# How CSL diffusion and heating respond to changes in a multilayer stack

## The two rates

Mass-proportional continuous spontaneous localization (CSL) adds one term to the von Neumann equation for the noise-averaged state $\hat\rho$. For nonrelativistic particles with masses $m_n$ and positions $\hat{\mathbf q}_n$, this term is

$$-\frac{\lambda}{2\pi^{3/2}r_C^3m_0^2}\int d^3u\,[\hat B(\mathbf u),[\hat B(\mathbf u),\hat\rho]],\qquad \hat B(\mathbf u)=\sum_n m_n\,e^{-|\mathbf u-\hat{\mathbf q}_n|^2/2r_C^2}. \tag{1}$$

Here $\lambda$ is the collapse rate, $r_C$ the correlation length and $m_0=1$ amu the reference mass.

**Diffusion.** Take a rigid body of mass $M$ that moves along $x$ without rotating. Its mass density $\mu(\mathbf r)$ is treated as continuous, with transform $\tilde\mu(\mathbf k)=\int\mu\,e^{-i\mathbf k\cdot\mathbf r}d^3r$. By Parseval's theorem, (1) damps the coherence between centre-of-mass positions a distance $s$ apart at the rate

$$\Gamma(s)=\frac{\lambda r_C^3}{\pi^{3/2}m_0^2}\int d^3k\,|\tilde\mu|^2e^{-k^2r_C^2}\,(1-\cos k_xs).$$

For states with $|s|\ll r_C$ we expand to second order, $\Gamma=\eta s^2/2$. The term (1) then becomes $-\tfrac{\eta}{2}[\hat x,[\hat x,\hat\rho]]$, with

$$\eta=\frac{\lambda r_C^3}{\pi^{3/2}m_0^2}\int d^3k\,k_x^2\,|\tilde\mu(\mathbf k)|^2e^{-k^2r_C^2}. \tag{2}$$

Since $[\hat x,[\hat x,\hat p_x^2]]=-2\hbar^2$, CSL raises $\langle\hat p_x^2\rangle$ at the rate $\hbar^2\eta$ and feeds this motion with the power $P_x=\hbar^2\eta/2M$.

**Total heating.** Now keep all particle coordinates, and let the potential energy in the Hamiltonian $\hat H$ depend on positions alone. Then $[\hat B,[\hat B,\hat H]]=-\hbar^2\sum_n|\nabla_n\hat B|^2/m_n$. Each gradient involves a single particle, and the squared gradient of the Gaussian integrates to $\tfrac32\pi^{3/2}r_C$. The total power is therefore

$$P=\frac{3\hbar^2\lambda M}{4m_0^2r_C^2}, \tag{3}$$

however the mass is arranged.

## A layered cuboid

Let the body have thickness $L$ along $x$ and a square face of area $A=b^2$. Its density is uniform within each layer and jumps by $\delta_j$ at the planes $x_j$, the two outer faces included. The integral (2) factorizes, and each transverse direction gives

$$\int dk\,\frac{4\sin^2(kb/2)}{k^2}e^{-k^2r_C^2}=2\pi\ell(b),\qquad \ell(b)=b\,\operatorname{erf}\frac{b}{2r_C}-\frac{2r_C}{\sqrt\pi}\left(1-e^{-b^2/4r_C^2}\right).$$

Along $x$, integration by parts turns $k_x$ times the transform of the profile into $-i\sum_j\delta_je^{-ik_xx_j}$. The remaining Gaussian integral yields the **step sum**

$$\eta=\frac{4\pi\lambda r_C^2\,\ell(b)^2}{m_0^2}\,S,\qquad S=\sum_{i,j}\delta_i\delta_j\,e^{-(x_i-x_j)^2/4r_C^2}. \tag{4}$$

Steps much farther apart than $r_C$ add in squares, while nearby steps of opposite sign partly cancel. A uniform block of density $\bar\rho$ with $L,b\gg r_C$ has $S\to2\bar\rho^2$ and $\ell(b)\to b$, so

$$\eta\to\frac{8\pi\lambda r_C^2\bar\rho^2A}{m_0^2}. \tag{5}$$

Next take $N$ periods of length $d=L/N$. Each consists of a metal layer of density $\rho_1$ and thickness $fd$, followed by oxide of density $\rho_2$. With $\Delta\rho=\rho_1-\rho_2$, the harmonic at $k_x=2\pi n/d$ ($n\ge1$) has a Fourier coefficient of modulus $\Delta\rho\,|\sin\pi nf|/\pi n$. For $N\to\infty$ at fixed $d$, these harmonics give

$$\frac SL\to\frac{16\sqrt\pi\,r_C\,\Delta\rho^2}{d^2}\sum_{n\ge1}\sin^2(\pi nf)\,e^{-4\pi^2n^2r_C^2/d^2}. \tag{6}$$

We write $S_1$ for $L$ times the $n=1$ term.

## The question

The reference body is a model of a W/SiO₂ stack, with assumed densities $\rho_1$ = 19 g/cm³ and $\rho_2$ = 2 g/cm³. The assumed collapse parameters are $r_C$ = 100 nm and $\lambda$ = 10⁻¹⁶ s⁻¹. All results below belong to this model.

The geometry is $L$ = 12 µm, $b$ = 100 µm, $N$ = 20 and $f=1/2$, so $d$ = 600 nm and the mean density is $\bar\rho$ = 10.5 g/cm³. Equations (3) and (4) give

- $\eta_0$ = 4.21 × 10²⁶ m⁻² s⁻¹,
- $P_0$ = 3.81 × 10⁻²⁶ W,
- $P_x/P_0$ = 4.88 × 10⁻⁸.

A uniform block of the same size and mass has the fraction $\phi$ = 0.0238 of $\eta_0$. The first harmonic gives $S_1/S$ = 0.985, so it serves for estimates.

**In which direction, and by how much, do $\eta$ and $P$ move under each of these separate changes?**

1. At fixed $L$ and $f$, the period is (a) reduced to $r_C$ or (b) doubled.
2. The metal fraction rises to $f=3/4$.
3. The whole profile along $x$ is blurred by a normalized Gaussian of standard deviation $w$ = 50 nm.
4. The body moves along the layers instead of across them.
5. At fixed $\lambda$, the length $r_C$ is multiplied by (a) $g$ = 1.1 or (b) $g=2$.

## Reasoning first

**1. Period.** The mass is unchanged, and so is $P$. At fixed $L$, $S_1\propto d^{-2}e^{-4\pi^2r_C^2/d^2}$, which peaks at $d=2\pi r_C$ = 628 nm. The reference lies near this peak, so both changes should lower $\eta$.

At $d=r_C$ the first harmonic carries the factor $e^{-4\pi^2}$ = 7.16 × 10⁻¹⁸. The layers average out and the outer faces remain, so we expect $\eta/\eta_0\approx\phi$.

Doubling $d$ halves the number of steps but weakens their cancellation. Counting $2N$ steps of size $\Delta\rho$ and keeping nearest neighbours in (4) gives the estimate $S\approx2N\Delta\rho^2(1-2e^{-d^2/16r_C^2})$. The ratio should therefore lie above $1/2$.

**2. More metal.** The mass grows, so $P$ rises in proportion to $f\rho_1+(1-f)\rho_2$. The steps keep their size, but the opposite steps bounding each inner oxide layer move closer and cancel more strongly. The factor $\sin^2\pi f$ in $S_1$ drops from 1 to $1/2$, so $\eta$ should roughly halve.

**3. Blurring.** Convolution conserves the mass, and hence $P$. It multiplies the non-negative integrand of (2) by $e^{-k_x^2w^2}$, so $\eta$ falls. For the first harmonic the factor is $e^{-(2\pi w/d)^2}$.

**4. Direction.** Equation (3) contains no direction, so $P$ stays. For motion along $y$, $k_y^2$ replaces $k_x^2$ in (2), and the relevant steps are the two side faces of area $bL$. Applying (5) to them predicts a fall to $\eta/\eta_0\approx\phi L/b$.

**5. Correlation length.** $P$ falls as $g^{-2}$. The first-harmonic part of $\eta$ varies as $r_C^3e^{-4\pi^2r_C^2/d^2}$ and peaks at $r_C=\sqrt{3/8}\,d/\pi$ = 117 nm. The face part (5) grows as $r_C^2$. Weighting the two by $1-\phi$ and $\phi$ gives

$$\eta/\eta_0\approx(1-\phi)\,g^3e^{-4\pi^2(g^2-1)r_C^2/d^2}+\phi\,g^2,$$

with $r_C$ at its reference value. The small increase approaches the peak and should raise $\eta$. Doubling overshoots the peak and should lower it.

## Then the calculation

Changes 1, 2 and 5 follow from (4) with the new inputs.

For change 3, the Gaussian in the $k_x$ integral acquires the length $r'=\sqrt{r_C^2+w^2}$. We evaluate $S$ with $r'$ in place of $r_C$ and multiply it by $r_C/r'$, leaving the prefactor in (4) unchanged.

For change 4, the $k_x$ integral lacks the factor $k_x^2$. Because $\sum_j\delta_j=0$, each $\cos k_x(x_i-x_j)$ in it may be replaced by $\cos k_x(x_i-x_j)-1$. The integral that defines $\ell$ then gives

$$\eta_y=\frac{8\pi\lambda r_C^2\,\ell(b)}{m_0^2}\left(1-e^{-b^2/4r_C^2}\right)Q,\qquad Q=-\frac12\sum_{i,j}\delta_i\delta_j\,\ell(|x_i-x_j|).$$

| Change | Estimated $\eta/\eta_0$ | Calculated $\eta/\eta_0$ | $P/P_0$ |
|---|---|---|---|
| 1a. Period equal to $r_C$ | 0.0238 | 0.0243 | 1 |
| 1b. Period doubled | 0.633 | 0.632 | 1 |
| 2. Metal fraction $3/4$ | 0.500 | 0.577 | 1.40 |
| 3. Blurred profile | 0.760 | 0.765 | 1 |
| 4. Motion along the layers | 0.00286 | 0.00336 | 1 |
| 5a. $r_C$ times 1.1 | 1.06 | 1.06 | 0.826 |
| 5b. $r_C$ doubled | 0.386 | 0.420 | 0.250 |

Every estimate has the sign of the calculated effect. The stack with period $r_C$ diffuses 1.02 times as strongly as the uniform block, whereas the reference stack does so 42.0 times as strongly.

In change 4 the calculated value exceeds the estimate. By Parseval's theorem, $Q$ is the integral of the squared density profile after smoothing with a Gaussian of standard deviation $r_C$. The modulation that survives this smoothing raises $Q$ to 1.17 times the value $\bar\rho^2L$ used in the estimate.

Changes 1 and 3 rearrange a fixed mass, so they alter the share of a fixed total power that reaches the centre of mass. In changes 2 and 5a, $\eta$ and $P$ move in opposite directions. Adding metal lowers $P_x=\hbar^2\eta/2M$ through both $\eta$ and $M$, to 0.411 of its reference value, while the body as a whole heats faster.

The plot below follows change 5 over a wider range of $g$, with $\lambda$ and the reference stack held fixed and $g=1$ at $r_C$ = 100 nm. While $P$ falls steadily as $g^{-2}$, $\eta$ passes through a local maximum near the first-harmonic peak at $g$ = 1.17, drops as the layers average out, and rises again along the face part $\phi g^2$. The estimate tracks the step sum (4) except at small $g$, where the higher harmonics it omits become important.

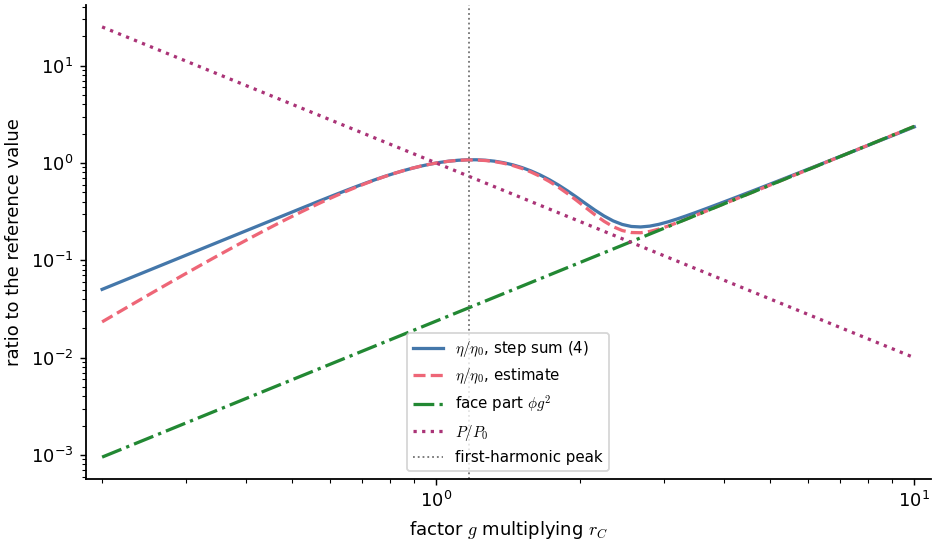

